A model solid has two absorption resonances, at 2.94 and 4.88 eV, each described by a damped oscillator. From its dielectric function $\epsilon=\epsilon_1+i\epsilon_2$ follow both the light it reflects and the energy it takes from fast electrons passing through. Two parameters of the upper resonance were then changed, one at a time: its strength and its damping. The legend calls them $G_2$ and $S_2$. From the shapes alone, which symbol is the strength and which the damping?

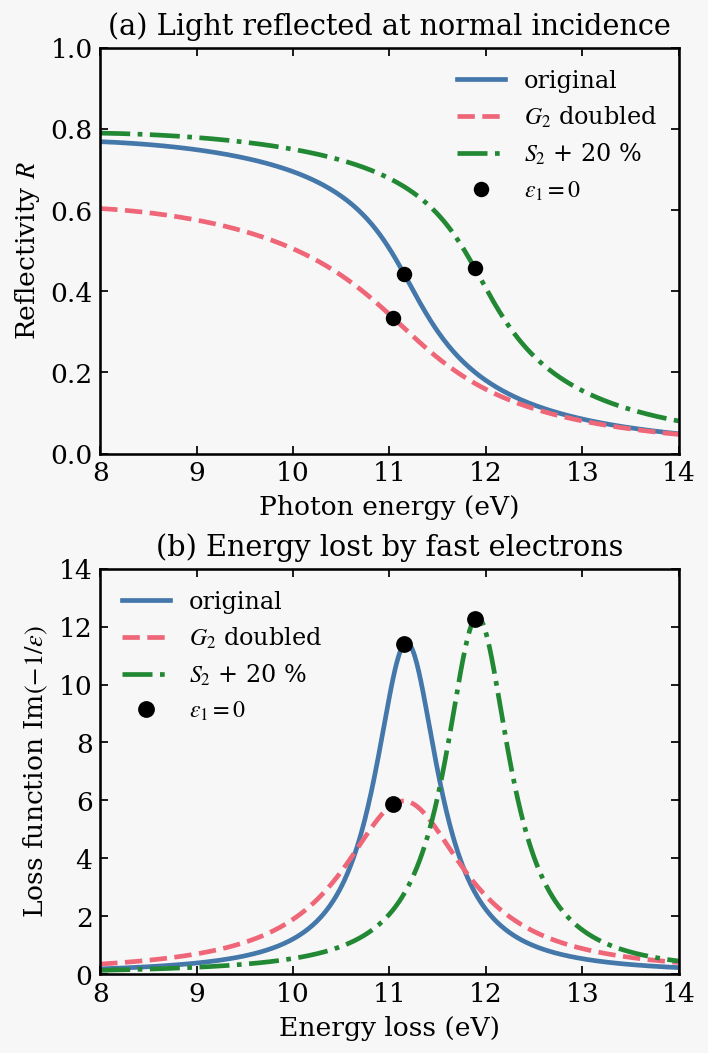

**Answer:** $S_2$ is the strength, $G_2$ the damping.

**Start with the positions.** Compare the black dots in either panel with the one on the blue curve. They mark where $\epsilon_1$ passes through zero. One change carries its dot far along the energy axis, and the reflectivity edge and the loss peak travel with it. A stronger resonance does this: it makes a larger negative contribution to $\epsilon_1$ above its own energy, so the zero is reached only at a higher energy.

**Then the widths.** The other change hardly moves the dot. In panel (b), measure the salmon and blue peaks at half their own heights: one is about twice as wide as the other, and about half as tall. In panel (a), the same change lowers the plateau on the left and softens the edge. With $\epsilon_1$ negative and no absorption, reflection would be total; damping lets some of the light enter and be absorbed.

**Now connect the two experiments.** At a dot, only $\epsilon_2$ is left. The loss function there is $L=1/\epsilon_2$, and the reflectivity at normal incidence depends on the same single number:

$$R=\frac{L+1-\sqrt{2L}}{L+1+\sqrt{2L}}$$

Take the green dot in panel (b), at $L\approx12.3$. Then $\sqrt{2L}\approx4.96$, and

$$R\approx\frac{13.3-4.96}{13.3+4.96}\approx0.46.$$

Go up to the green dot in panel (a) to check it. The salmon dot can be tested in the same way.

The relation also explains why the dots have the same vertical order in both panels. For $L$ above 1, a higher $R$ at the zero of $\epsilon_1$ means a higher $L$. A halfway-down rule for the reflectivity edge would miss this: the height at which the zero sits on the edge itself carries the damping.

**One detail remains.** The green peak is slightly taller than the blue one, although a stronger resonance absorbs more at any fixed energy in this range. Its zero, however, lies further out on the absorption tail, where $\epsilon_2$ has dropped by more than the added strength raised it. Less absorption at the zero means a taller loss peak.

Cost: a run of the calculation behind this took 0.18 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
